# Quality factor of a quarter-wave phase-shifted grating

## Model and conventions

I take a single-mode silicon strip guide whose modal index $n$ is modulated with period $\Lambda$, and I describe it by the scalar equation

$$E''+\frac{\omega^2}{c^2}\,n^2(z,\omega)\,E=0. \tag{1}$$

The time dependence is $e^{-i\omega t}$, a prime means $d/dz$, and $n$ is real. Using one equation with a real index expresses my premise that the guide does not absorb, does not radiate and does not couple to a second mode. The grating has $N$ periods on each side of its centre, and its total length is $L=2N\Lambda$. Beyond both ends the guide continues uniformly and sends nothing back.

The mean propagation constant $\beta(\omega)$ meets the Bragg condition $\beta(\omega_0)=\pi/\Lambda$ at the frequency $\omega_0$, and $\lambda=2\pi c/\omega_0$ is the corresponding vacuum wavelength. I take the group index $n_g=c\,d\beta/d\omega$ to be constant over the frequencies considered, so the detuning is

$$\delta\equiv\beta-\frac{\pi}{\Lambda}=\frac{n_g}{c}\,(\omega-\omega_0). \tag{2}$$

At the centre I insert an extra quarter of a guide wavelength. The guide wavelength at $\omega_0$ is $2\Lambda$, so the insert has length $\Lambda/2$ and adds a propagation phase of $\pi/2$ in one pass. It displaces the corrugation behind it by half a period, which is a shift of $\pi$ in the phase of the corrugation itself.

I define the coupling coefficient $\kappa$ as the rate at which the field amplitude decays, as $e^{-\kappa z}$, in an infinite unshifted grating driven at $\omega_0$. The squared field then decays at the rate $2\kappa$. This definition refers to neither method, so both routes can use it.

I want to show that for $\kappa\Lambda\ll1$ and $\kappa L\gg1$ the structure has a resonance at $\omega_0$ whose quality factor approaches

$$Q_\infty=\frac{\pi n_g}{2\kappa\lambda}\,e^{\kappa L}. \tag{3}$$

The first route finds the spectrum from envelope equations and reads off a linewidth. The second solves (1) section by section at the single frequency $\omega_0$ and divides the stored energy by the escaping power.

## Route 1: coupled envelopes and the linewidth

### Envelope equations

In each half of the grating I keep the mean and the first harmonic of the modulation,

$$\frac{\omega^2n^2}{c^2}=\beta^2+4\beta\kappa\cos\frac{2\pi z}{\Lambda},$$

with $z$ measured from the start of that half. I check below that the $\kappa$ in this expression is the decay rate defined above. I write the field as two waves with slowly varying envelopes,

$$E=A(z)\,e^{i\pi z/\Lambda}+B(z)\,e^{-i\pi z/\Lambda}.$$

I substitute this into (1), drop $A''$, $B''$ and the terms that oscillate as $e^{\pm3i\pi z/\Lambda}$, and put $\beta^2-\pi^2/\Lambda^2\simeq2\pi\delta/\Lambda$ and $\beta\kappa\simeq\pi\kappa/\Lambda$. These steps take $\kappa\Lambda\ll1$ and $|\delta|\Lambda\ll1$ as premises. The coefficients of the two carriers then give

$$\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}=G\begin{pmatrix}A\\B\end{pmatrix},\qquad G=\begin{pmatrix}i\delta&i\kappa\\-i\kappa&-i\delta\end{pmatrix}. \tag{4}$$

These equations conserve $|A|^2-|B|^2$, which is proportional to the net power along the guide.

Squaring the matrix gives $G^2=\gamma^2\,\mathbb 1$ with $\gamma^2=\kappa^2-\delta^2$. The envelopes therefore vary as $e^{\pm\gamma z}$, and the stop band is the interval $|\delta|<\kappa$. At $\delta=0$ I have $\gamma=\kappa$, as the definition of $\kappa$ requires.

### Transfer matrix of the whole structure

Because $G^2$ is a multiple of the unit matrix, the exponential series for one half of the grating splits into an even and an odd part:

$$F=e^{GL/2}=\begin{pmatrix}C+i\delta S&i\kappa S\\-i\kappa S&C-i\delta S\end{pmatrix},\qquad C=\cosh\frac{\gamma L}{2},\quad S=\frac{\sinh(\gamma L/2)}{\gamma}.$$

The two functions obey $C^2=1+(\kappa^2-\delta^2)S^2$. Each half contains a whole number of periods, so the carriers contribute a common sign $(-1)^N$, which cancels between the two halves.

Crossing the insert from left to right multiplies the forward amplitude by $e^{i\pi/2}$ and the backward amplitude by $e^{-i\pi/2}$. I hold this phase at its value at $\omega_0$, so the insert has the matrix $\Phi=\mathrm{diag}(i,-i)$. The whole structure is $M=F\Phi F$, and its lower row is

$$M_{21}=iF_{21}(F_{11}-F_{22})=2i\kappa\delta S^2,$$

$$M_{22}=-i\left[(C-i\delta S)^2-\kappa^2S^2\right]=-i\left[1-2\delta^2S^2-2i\delta CS\right]. \tag{5}$$

For a unit wave incident from the left, the amplitudes are $(1,\rho)$ at the input and $(t,0)$ at the output. Since $G$ is traceless and $\det\Phi=1$, I have $\det M=1$, and solving for the two unknowns gives $\rho=-M_{21}/M_{22}$ and $t=1/M_{22}$. Using the relation between $C$ and $S$ once more,

$$|M_{22}|^2=(1-2\delta^2S^2)^2+4\delta^2S^2\left[1+(\kappa^2-\delta^2)S^2\right]=1+4\kappa^2\delta^2S^4.$$

The power transmission and reflection are therefore

$$T=\frac{1}{1+4\kappa^2\delta^2S^4},\qquad R=1-T. \tag{6}$$

At $\delta=0$ the transmission is unity and the reflection vanishes, whatever the length. The resonance thus sits at midgap. It is a peak in transmission and a notch in reflection, so the reflected wave is the output of the notch filter. The full width of the notch at $R=1/2$ equals the full width of the peak at $T=1/2$.

### Width of the line

I put $x=\kappa L/2$ and $u=|\delta|/\kappa$. By (6) the half-power points satisfy $2\kappa|\delta|S^2=1$, that is,

$$2u\,\frac{\sinh^2\!\left(x\sqrt{1-u^2}\right)}{1-u^2}=1. \tag{7}$$

Setting $u=0$ inside the fraction gives the first estimate

$$u_0=\frac{1}{2\sinh^2x}=\frac{1}{\cosh\kappa L-1}.$$

To see what this step leaves out, I expand the fraction in $u^2$. It equals $\sinh^2x\,[1-u^2(x\coth x-1)+\dots]$, so the root nearest the centre is

$$u_h=u_0\left[1+u_0^2\,(x\coth x-1)+\dots\right].$$

For large $\kappa L$ the relative correction is of order $\kappa L\,e^{-2\kappa L}$ and tends to zero. In that limit $S$ is constant across the line, and (6) becomes the Lorentzian $T=1/[1+(u/u_0)^2]$.

The full width in detuning is $2\kappa u_0$, and (2) converts it to $\Delta\omega=2c\kappa u_0/n_g$. With $\omega_0=2\pi c/\lambda$, the linewidth quality factor is

$$Q_1=\frac{\omega_0}{\Delta\omega}=\frac{\pi n_g}{\kappa\lambda}\,(\cosh\kappa L-1). \tag{8}$$

For $\kappa L\gg1$ the bracket approaches $e^{\kappa L}/2$, and (8) becomes (3). In the same limit the width of the notch is the fraction $u_0\simeq2e^{-\kappa L}$ of the width of the stop band.

### The same width as a decay rate

A field with outgoing waves and no incident wave requires $M_{22}=0$. In (5) I evaluate $C$ and $S$ at midgap and drop the term $2\delta^2S^2$, which gives

$$\delta_p=-\frac{i}{2CS}=-\frac{i\kappa}{\sinh\kappa L}\simeq-2i\kappa\,e^{-\kappa L}.$$

At this root the dropped term has magnitude $1/(2\cosh^2x)$, which vanishes as $\kappa L$ grows. The root lies in the lower half plane, so with my time convention the field decays. Its energy decays at the rate

$$2\,|\mathrm{Im}\,\omega_p|=\frac{4c\kappa}{n_g}\,e^{-\kappa L}=\frac{\omega_0}{Q_\infty}.$$

The linewidth and the energy decay thus define the same $Q$ in the limit, and I may compare (8) with a calculation based on energy.

## Route 2: stored energy in a stack of quarter-wave sections

### The stack and its matrices

For this route I use neither envelopes nor a spectrum. I let the modal index alternate between a high value $n_1$ and a low value $n_2$, with ratio $r=n_1/n_2>1$ at $\omega_0$ and the same group index $n_g$ in both kinds of section. Each section is a quarter wave long at $\omega_0$, so

$$\Lambda=\frac{\lambda}{4n_1}+\frac{\lambda}{4n_2}=\frac{\lambda}{4n_2}\left(1+\frac1r\right). \tag{9}$$

Going outward from the centre, each half consists of $N$ periods, a low section followed by a high one, and the leads have index $n_2$. The two low sections that meet at the centre form a half wave where an unshifted grating would have a quarter wave. This extra quarter wave is the $\pi/2$ phase shift.

I define $H=(c/\omega)E'$, which is proportional to the magnetic field. By (1), both $E$ and $H$ are continuous at the index steps. Inside a section of index $n$, after a phase advance $\xi$ equal to $\omega n/c$ times the distance travelled,

$$\begin{pmatrix}E\\H\end{pmatrix}_{\xi}=\begin{pmatrix}\cos\xi&n^{-1}\sin\xi\\-n\sin\xi&\cos\xi\end{pmatrix}\begin{pmatrix}E\\H\end{pmatrix}_{0}. \tag{10}$$

A quarter-wave section has $\xi=\pi/2$ and maps $(E,H)$ to $(H/n,\,-nE)$. A low section followed by a high one therefore gives

$$(E,H)\;\longrightarrow\;(-E/r,\;-rH).$$

One solution shrinks by the factor $r$ in each period and the other grows by it. My definition of $\kappa$ then fixes

$$\kappa\Lambda=\ln r,\qquad r^{2N}=e^{\kappa L}. \tag{11}$$

### The field at the Bragg frequency

On the right half I need two real solutions: $f$, which starts at the centre with $(E,H)=(1,0)$, and $g$, which starts with $(0,n_2)$. I number the periods $j=0,\dots,N-1$ and let $\xi$ run from $0$ to $\pi/2$ within each section. Repeated use of (10) gives:

| Solution | Low section of period $j$ | High section of period $j$ | $(E,H)$ at the end of the grating |
|---|---|---|---|
| $f$ | $(-r)^{-j}\cos\xi$ | $(-r)^{-j-1}\sin\xi$ | $\left((-r)^{-N},\,0\right)$ |
| $g$ | $(-r)^{j}\sin\xi$ | $(-r)^{j}\cos\xi$ | $\left(0,\,n_2(-r)^{N}\right)$ |

In an infinite grating, $f$ and its mirror image join smoothly at the centre and decay in both directions. They form a bound state at $\omega_0$, which locates the resonance independently of Route 1.

In the finite grating the field in the right lead must be a purely outgoing wave, for which $H=in_2E$. I write $E=E_0(f+i\eta g)$ with $E_0$ real. The last column of the table turns the outgoing condition into $\eta\,r^{N}=r^{-N}$, so

$$\eta=r^{-2N}=e^{-\kappa L}.$$

On the left half I take the mirror image of this field. Then $E$ is continuous at the centre, while $H$ jumps by $2i\eta n_2E_0$. The jump represents a current sheet at the centre that holds the oscillation steady against the leakage. Relative to $n_2E_0$ it is of order $e^{-\kappa L}$, so the driven field approaches a source-free one as $\kappa L$ grows.

### Escaping power

I use the cycle-averaged Poynting flux $p$ and Brillouin's energy density $w$, which holds for a narrow-band field in a lossless, nonmagnetic, dispersive medium. With one common constant factor removed, they are

$$p=\mathrm{Im}(E^*H),\qquad w=\frac{1}{2c}\left[\frac{\partial(\omega n^2)}{\partial\omega}\,|E|^2+|H|^2\right].$$

Since $n_g=n+\omega\,\partial n/\partial\omega$, the derivative in $w$ equals $2nn_g-n^2$. A travelling wave then has $p=n|E|^2$ and $w=nn_g|E|^2/c$. Its energy moves at $p/w=c/n_g$, which confirms the relative normalisation.

The outgoing amplitude in each lead has magnitude $E_0r^{-N}$, so the two leads together carry away

$$P=2n_2E_0^2\,r^{-2N}. \tag{12}$$

The jump of $p$ across the current sheet is $2\eta n_2E_0^2$, the same quantity, so the power supplied balances the power lost.

### Stored energy

Because $f$ and $g$ are real and enter with a relative phase of $\pi/2$, neither $|E|^2$ nor $|H|^2$ contains a cross term. I can add their energies separately. Every entry in the table is a sine or a cosine of some amplitude $a$ over a quarter wave, on which $\sin^2\xi$ and $\cos^2\xi$ both average to $1/2$. Such a piece stores

$$\frac{\lambda}{4n}\cdot\frac{a^2}{2c}\cdot\frac{(2nn_g-n^2)+n^2}{2}=\frac{\lambda n_g}{8c}\,a^2.$$

The phase index has dropped out, and the group index remains. Summing over the sections of both halves gives

$$U=\frac{\lambda n_gE_0^2}{4c}\sum_{j=0}^{N-1}\left[r^{-2j}+r^{-2j-2}+2\eta^2r^{2j}\right].$$

The first two terms form a geometric series with sum $(r^2+1)(1-r^{-2N})/(r^2-1)$. With $\eta=r^{-2N}$, the third sums to $2r^{-2N}(1-r^{-2N})/(r^2-1)$. Hence

$$U=\frac{\lambda n_gE_0^2}{4c}\left(1-r^{-2N}\right)\frac{r^2+1+2r^{-2N}}{r^2-1}. \tag{13}$$

### The quotient

I now define the quality factor as $\omega_0U/P$. From (12) and (13),

$$Q_2=\frac{\pi n_g}{4n_2}\left(r^{2N}-1\right)\frac{r^2+1+2r^{-2N}}{r^2-1}. \tag{14}$$

No expansion in the index contrast has entered so far. I now let $\kappa\Lambda\to0$ at fixed $\kappa L$. By (11), $r^2-1\to2\kappa\Lambda$ and $r^2+1\to2$, and by (9), $n_2\Lambda\to\lambda/2$. Equation (14) becomes

$$Q_2\to\frac{\pi n_g}{2\kappa\lambda}\left(e^{\kappa L}-1\right)\left(1+e^{-\kappa L}\right)=\frac{\pi n_g}{\kappa\lambda}\,\sinh\kappa L. \tag{15}$$

For $\kappa L\gg1$ this again gives (3).

This route also accounts for each factor in (3). As $\eta\to0$, the standing wave at the centre consists of two running waves of amplitude $E_0/2$, each carrying the power $P_c=n_2E_0^2/4$. In the limit of weak contrast and large $\kappa L$, (13) and (12) read

$$U\simeq2P_c\,\frac{n_g}{c}\,\frac{1}{\kappa},\qquad P=8P_c\,e^{-\kappa L}.$$

The stored energy is that of two running waves filling a length $1/\kappa$, and it stops growing with $L$. The leakage keeps falling, because the amplitude drops by $e^{-\kappa L/2}$ across each half and the power goes as its square. The exponential in $Q$ therefore comes from the leakage, and the factor $n_g/\kappa$ from the stored energy.

## What each route assumes

### Shared premises

- The guide is linear, carries one mode and obeys (1) with a real index. All loss from the resonance is leakage into the two leads, so (3) is the quality factor set by that leakage.
- The two halves have the same length and the same $\kappa$, and the leads return no light.
- The added propagation phase is $\pi/2$ at the Bragg frequency.
- One group index describes the whole structure.
- The exponential form (3) needs $\kappa L\gg1$, where $\kappa$ is an amplitude decay rate and $L$ counts both halves.

### Premises of Route 1

- The envelopes vary slowly, $\kappa\Lambda\ll1$ and $|\delta|\Lambda\ll1$. This enters at the start, in (4).
- The first harmonic represents the corrugation, so no particular tooth shape is specified.
- The coefficient $\kappa$ and the phase of the insert are independent of frequency.
- The quality factor is the centre frequency divided by the full width at half power. The Lorentzian shape is derived from (6) and is not a premise.

### Premises of Route 2

- The index profile is piecewise constant, with quarter-wave sections. The contrast is arbitrary up to (14), and weak contrast enters at the end, in (15).
- The stored energy is given by Brillouin's density, integrated over the grating.
- The quality factor is $\omega_0U/P$ for the field sustained by a central source. To read it as a decay rate, I assume that the field keeps its shape when the source is removed, so that $dU/dt=-P=-\omega_0U/Q_2$.

### How the different premises show in the results

The two definitions of $Q$ differ at finite length. Equation (8) gives $Q_1/Q_\infty=(1-e^{-\kappa L})^2$, whereas (15) gives $Q_2/Q_\infty=1-e^{-2\kappa L}$. At weak contrast their ratio is

$$\frac{Q_2}{Q_1}=\coth\frac{\kappa L}{2}\simeq1+2e^{-\kappa L}.$$

The routes also differ at finite contrast. Taking $N$ large in (14) at fixed $r$, and using (9) and (11), I find

$$\frac{Q_2}{Q_\infty}\to\frac{2\kappa\Lambda\,\coth\kappa\Lambda}{1+e^{-\kappa\Lambda}}=1+\frac{\kappa\Lambda}{2}+\dots$$

I can trace the first-order term to the phase that I held fixed in Route 1. By (2), the insert really adds $\pi/2+\theta$ with $\theta=\delta\Lambda/2$. Repeating the product $F\Phi F$ with this phase gives

$$M_{21}=2i\kappa S\,(\delta S\cos\theta+C\sin\theta).$$

Power conservation still gives $1/T=1+|M_{21}|^2$. To first order in $\delta$, the new term multiplies $M_{21}$ by $1+\Lambda C/(2S)$ and narrows the line by the same factor, so

$$Q_1^{*}=Q_1\left(1+\frac{\kappa\Lambda}{2}\coth\frac{\kappa L}{2}\right). \tag{16}$$

For large $\kappa L$ the factor is $1+\kappa\Lambda/2$, as in Route 2. In terms of energy, the insert lengthens the storage region from $1/\kappa$ to $1/\kappa+\Lambda/2$.

How long must the grating be before the two routes agree with (3)? I plot (8), (14) and (16), each divided by $Q_\infty$, against $\kappa L$ at the fixed contrast $\kappa\Lambda$ = 0.0165 of the model guide in the next section. The energy result $Q_2$ levels off sooner than the linewidth results, and at large $\kappa L$ the curve for $Q_1$ tends to unity, while $Q_1^{*}$ joins $Q_2$ higher up by about $\kappa\Lambda/2$, or 0.83 per cent.

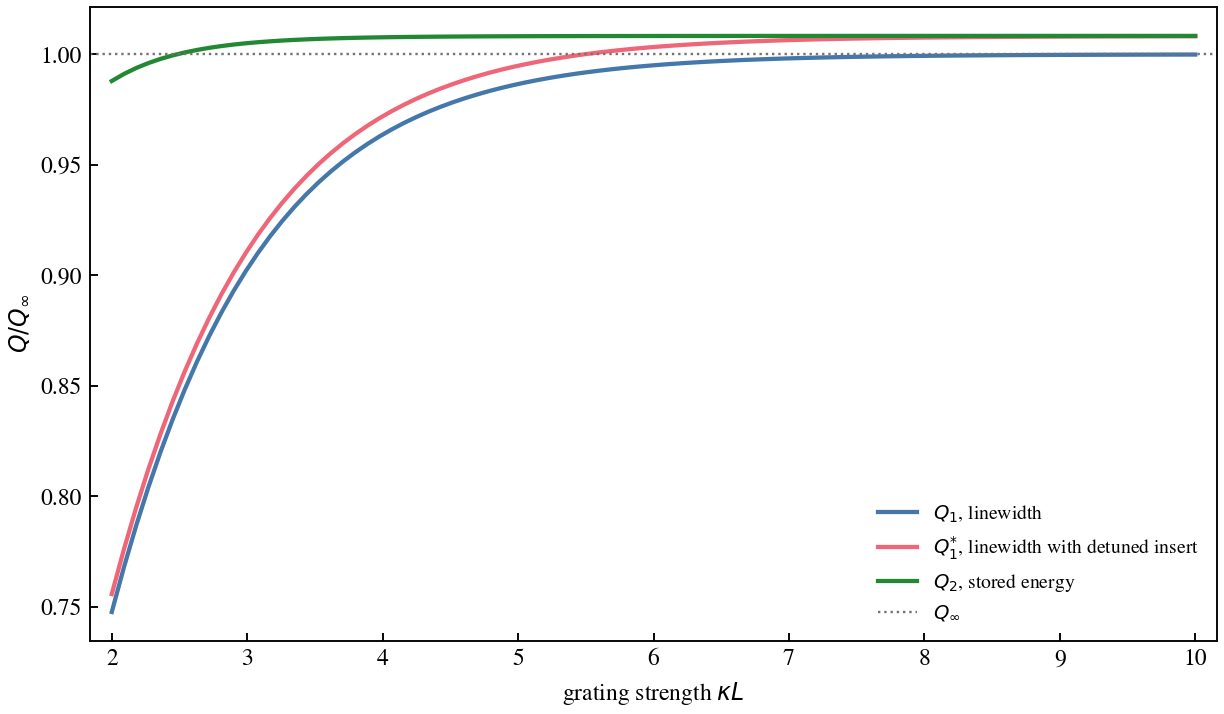

## Numbers for a model notch filter

I place the notch at a wavelength of 1550 nm. The photon energy, 0.800 eV, lies below the compiled room-temperature band gap of silicon, 1.12 eV (listed by Wing, 2021), so a single photon cannot bridge the gap. The absence of every other loss remains a premise.

For the strip guide I assume modal indices $n_1$ = 2.44 and $n_2$ = 2.40 and a group index $n_g$ = 4.2. These are assumed parameters, and the numbers below belong to this model. Equations (9) and (11) give a period of 320 nm and $\kappa$ = 516 cm⁻¹, so that $\kappa\Lambda$ = 0.0165. The storage length $1/\kappa$ is 19.4 µm. The stop band has the width $\kappa\lambda^2/(\pi n_g)$ in wavelength, which is 9.40 nm.

| $N$ | $L$ (µm) | $\kappa L$ | $Q_\infty$ from (3) | $Q_1$ from (8) | $Q_2$ from (14) |
|---|---|---|---|---|---|
| 100 | 64.1 | 3.31 | 2249 | 2087 | 2264 |
| 200 | 128 | 6.61 | 6.134 × 10⁴ | 6.117 × 10⁴ | 6.185 × 10⁴ |
| 300 | 192 | 9.92 | 1.673 × 10⁶ | 1.673 × 10⁶ | 1.687 × 10⁶ |

To check the envelope approximation, I also compute the linewidth of the stack directly from (10), taking each $\omega n_{1,2}/c$ to be linear in $\omega$ with slope $n_g/c$. Let $m$ be the product of the section matrices from the centre to the right end. Each factor has equal diagonal entries, so the mirrored half has the matrix $m$ with its diagonal entries exchanged. Multiplying the two halves and matching to the leads gives

$$\frac1T=1+\left(n_2\,m_{11}m_{12}+\frac{m_{21}m_{22}}{n_2}\right)^2,$$

where $n_2$ is taken at the running frequency. For $N$ = 200, the two half-power points of this spectrum give $Q$ = 6.169 × 10⁴. Equation (16) gives 6.168 × 10⁴, and the two agree to better than one part in a thousand. The corresponding width of the reflection notch, $\lambda/Q$, is 25.1 pm.

Solving (3) for the length that yields a prescribed quality factor, I obtain

$$L=\frac{1}{\kappa}\,\ln\frac{2\kappa\lambda Q}{\pi n_g}.$$

Within the premises of (3), each doubling of $Q$ therefore takes an added total length of $(\ln2)/\kappa$, shared equally between the two halves. For the model guide this is 13.4 µm.